Bragg structure factor with unequal interlayers

Premises and conventions. A multilayer of molybdenum and silicon repeats with period d along the growth direction z. Its permittivity ε(z) is relative, may be complex, and depends on z alone. Far from the interfaces it equals ε_Mo or ε_Si, and D = ε_Mo − ε_Si is the contrast. In each period:

• at the Mo-on-Si interface, ε rises linearly from ε_Si to ε_Mo over a width w₁ centred at z = 0 ("rises" means that D is added, whatever its sign or phase);
• at the Si-on-Mo interface, ε returns linearly to ε_Si over a width w₂ centred at z = Gd, with 0 < G < 1.

The ramps do not overlap: (w₁ + w₂)/2 is less than both Gd and (1 − G)d. The Fourier series and its coefficients are

ε(z) = Σ εₘ exp(2πimz/d), εₘ = (1/d) ∫ ε(z) exp(−2πimz/d) dz,

with the sum over all integers m and the integral over one period. Multiplying the m-th component by the wave exp(−iπmz/d) gives a term proportional to exp(+iπmz/d). The coefficient εₘ thus couples two counter-propagating waves of wavenumber πm/d, which is the Bragg condition of order m at normal incidence. It is called the structure factor of order m below.

Problem 1. From the profile to its slope

(a) Show that the mean permittivity ε₀ does not depend on w₁ and w₂.
(b) For m ≠ 0, express εₘ through the slope ε′(z).

Solution. (a) A linear ramp is antisymmetric about its midpoint, where ε is halfway between its end values. It therefore has the same integral as an abrupt step at the midpoint. With both ramps replaced by such steps, a length Gd of each period has permittivity ε_Mo and the rest has ε_Si. Hence

ε₀ = ε_Si + G D.

The number G is the molybdenum fraction measured between midpoints, and a change of widths at fixed G leaves the mean unchanged.

(b) The profile is continuous and piecewise linear, so integration by parts applies:

εₘ = (1/d) [ε(z) exp(−2πimz/d) / (−2πim/d)] + (1/(2πim)) ∫ ε′(z) exp(−2πimz/d) dz.

The square bracket denotes the difference between the two ends of the period. Both factors in it are periodic, so it vanishes. This leaves

εₘ = (1/(2πim)) ∫ ε′(z) exp(−2πimz/d) dz.

The slope differs from zero inside the two ramps alone, so each interface contributes one separate term.

Problem 2. One interface

A ramp of width w centred at z₀ changes ε by Δ. Find its contribution to the slope integral, and show how this depends on w for 0 < w < d/m with m > 0.

Solution. The slope is Δ/w. Setting z = z₀ + u gives

(Δ/w) exp(−2πimz₀/d) ∫ exp(−2πimu/d) du, with u from −w/2 to w/2.

The sine part of the integrand is odd and drops out. The cosine part gives (d/(πm)) sin(πmw/d). The contribution is therefore

Δ s exp(−2πimz₀/d), s = sin(x)/x, x = πmw/d.

The position of the interface enters through the phase, and its width through the real factor s. For an abrupt interface x → 0 and s → 1.

The derivative of s with respect to x is (x cos x − sin x)/x². Its numerator is zero at x = 0 and has the derivative −x sin x, which is negative for 0 < x < π. The numerator is thus negative there, and s falls strictly from 1 to 0 as w grows from 0 to d/m.

Problem 3. Two interfaces

Combine the two ramps into εₘ for m > 0. Write its modulus in a form that shows what happens when w₁ and w₂ are exchanged.

Solution. The first ramp has Δ = D and z₀ = 0. The second has Δ = −D and z₀ = Gd. With sⱼ = sin(πmwⱼ/d)/(πmwⱼ/d), Problems 1 and 2 give

εₘ = D [s₁ − s₂ exp(−2πimG)] / (2πim).

Since s₁ and s₂ are real, complex conjugation of the bracket leaves its modulus unchanged:

|εₘ| = |D| |s₁ − s₂ exp(2πimG)| / (2πm).

This is the structure factor for unequal interlayers. The squared modulus of the difference is s₁² + s₂² − 2s₁s₂ cos(2πmG). With cos(2πmG) = 1 − 2 sin²(πmG) it becomes

|s₁ − s₂ exp(2πimG)|² = (s₁ − s₂)² + 4s₁s₂ sin²(πmG).

The right side is symmetric in s₁ and s₂. Exchanging the two widths at fixed G therefore leaves every |εₘ| unchanged, so these moduli do not reveal which interface is the wider one.

For two abrupts steps, s₁ = s₂ = 1, and the modulus reduces to |D| |sin(πmG)|/(πm).

Problem 4. Orders that vanish for equal interlayers

Let both widths be less than d/m.
(a) When does εₘ vanish for D ≠ 0?
(b) Let mG be an integer. Find |εₘ| to leading order in the widths.

Solution. (a) Both s₁ and s₂ are positive by Problem 2, so the two terms of the squared modulus are non-negative. Their sum is zero when both are zero, which requires s₁ = s₂ and sin(πmG) = 0. Because s falls strictly with w, the first condition means w₁ = w₂. The order m vanishes if and only if mG is an integer and the widths are equal.

(b) With mG an integer the second term drops out, and

|εₘ| = |D| |s₁ − s₂| / (2πm).

The expansion sin(x)/x = 1 − x²/6 + … gives s₁ − s₂ ≈ −(πm/d)² (w₁² − w₂²)/6. Therefore

|εₘ| ≈ π m |D| |w₁² − w₂²| / (12d²).

Such an order responds to the inequality of the interlayers: it is zero for equal widths, however large their common value below d/m.

Problem 5. One width in place of two

Let sin(πmG) ≠ 0, and again let both widths be less than d/m.
(a) Find the ratio Rₘ of |εₘ| to its value for abrupt interfaces at the same d, G and D.
(b) Which common width w_e of both ramps gives the same |εₘ|, to leading order?
(c) One of the two interlayers can be narrowed by a fixed amount δ. Which choice raises |εₘ| more, to leading order?

Solution. (a) Dividing the squared modulus of Problem 3 by 4 sin²(πmG) gives

Rₘ² = s₁s₂ + (s₁ − s₂)² / (4 sin²(πmG)).

(b) For two equal ramps the second term is zero and Rₘ = s(w_e). If 0 < Rₘ ≤ 1, the strict fall of s provides one solution w_e in the interval from 0 to d/m. To second order in the widths,

s₁s₂ ≈ 1 − (πm/d)² (w₁² + w₂²)/6,

while (s₁ − s₂)² is of fourth order. For the equal ramps, s(w_e)² ≈ 1 − (πm/d)² w_e²/3. Equating the two expressions gives

w_e² ≈ (w₁² + w₂²)/2.

The common width is the root mean square of the two widths.

(c) Narrowing wⱼ to wⱼ − δ lowers w₁² + w₂² by δ(2wⱼ − δ). This reduction is larger for the larger wⱼ, so the wider interlayer is the better one to narrow.

Problem 6. Application to Mo/Si

The Mo-on-Si interlayer has w₁ = 1.0 nm and the Si-on-Mo interlayer has w₂ = 0.6 nm. Model both as linear ramps in a stack with an assumed period d = 6.9 nm and an assumed fraction G = 0.4.
(a) Find |εₘ|/|D| for m = 1, 2 and 3, and compare it with abrupt interfaces.
(b) Find the common width that reproduces the first order.
(c) Compare the gain in |ε₁|² when either interlayer is narrowed by δ = 0.4 nm at fixed d and G.
(d) Change G to 1/2 and find the second order.

Solution. Half the sum of the widths is 0.800 nm. The midpoints are Gd = 2.76 nm apart, and the rest of the period is 4.14 nm, so the ramps do not overlap. Both widths are also less than d/3, as Problems 4 and 5 require for orders up to 3.

(a) The formulas of Problems 3 and 5 give:

m = 1: s₁ = 0.966, s₂ = 0.988, |ε₁|/|D| = 0.296; abrupt 0.303; R₁ = 0.977
m = 2: s₁ = 0.867, s₂ = 0.951, |ε₂|/|D| = 0.0852; abrupt 0.0935; R₂ = 0.911
m = 3: s₁ = 0.717, s₂ = 0.892, |ε₃|/|D| = 0.0507; abrupt 0.0624; R₃ = 0.813

The ratio Rₘ falls from each of these orders to the next. The contrast D cancels in Rₘ, so no value of either permittivity is needed.

(b) Solving s(w_e) = R₁ gives w_e = 0.8239 nm. The root mean square of the two widths is 0.8246 nm.

(c) Narrowing the Mo-on-Si interlayer to 0.600 nm raises |ε₁|² by 2.24 percent. Narrowing the Si-on-Mo interlayer to 0.200 nm raises it by 1.13 percent. The wider interlayer gives the larger gain, in agreement with Problem 5(c).

(d) For G = 1/2 and m = 2 the product mG is an integer. Abrupt or equal interfaces would give zero, whereas the unequal pair gives

|ε₂|/|D| = |s₁ − s₂|/(4π) = 0.00665.

The leading-order expression of Problem 4 gives 0.00704. In the same stack the first order is |ε₁|/|D| = (s₁ + s₂)/(2π) = 0.311, so that |ε₂|/|ε₁| = 0.0214. This second order is due entirely to the difference between the two interlayers. All numbers in this solution are results of the linear-ramp model with the assumed d and the stated G.

Unequal interlayers of 1.0 nm and 0.6 nm are compared with two equal ones of 0.800 nm in the plot of |ε₂|²/|D|² against G, at the fixed period d = 6.9 nm. At G = 1/2 the curve for equal widths touches zero, whereas the curve for unequal widths keeps a minimum above zero.

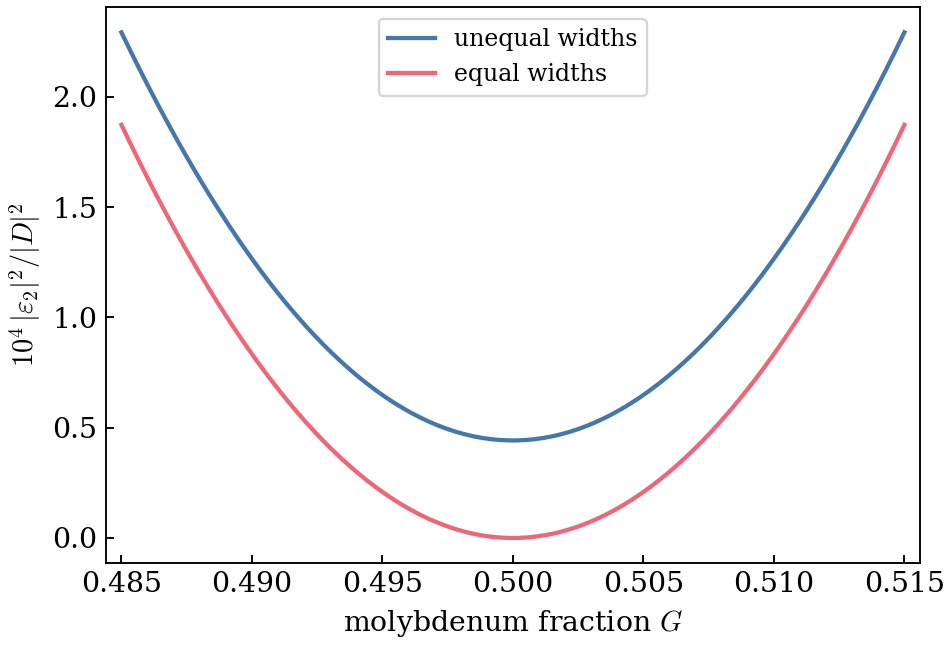

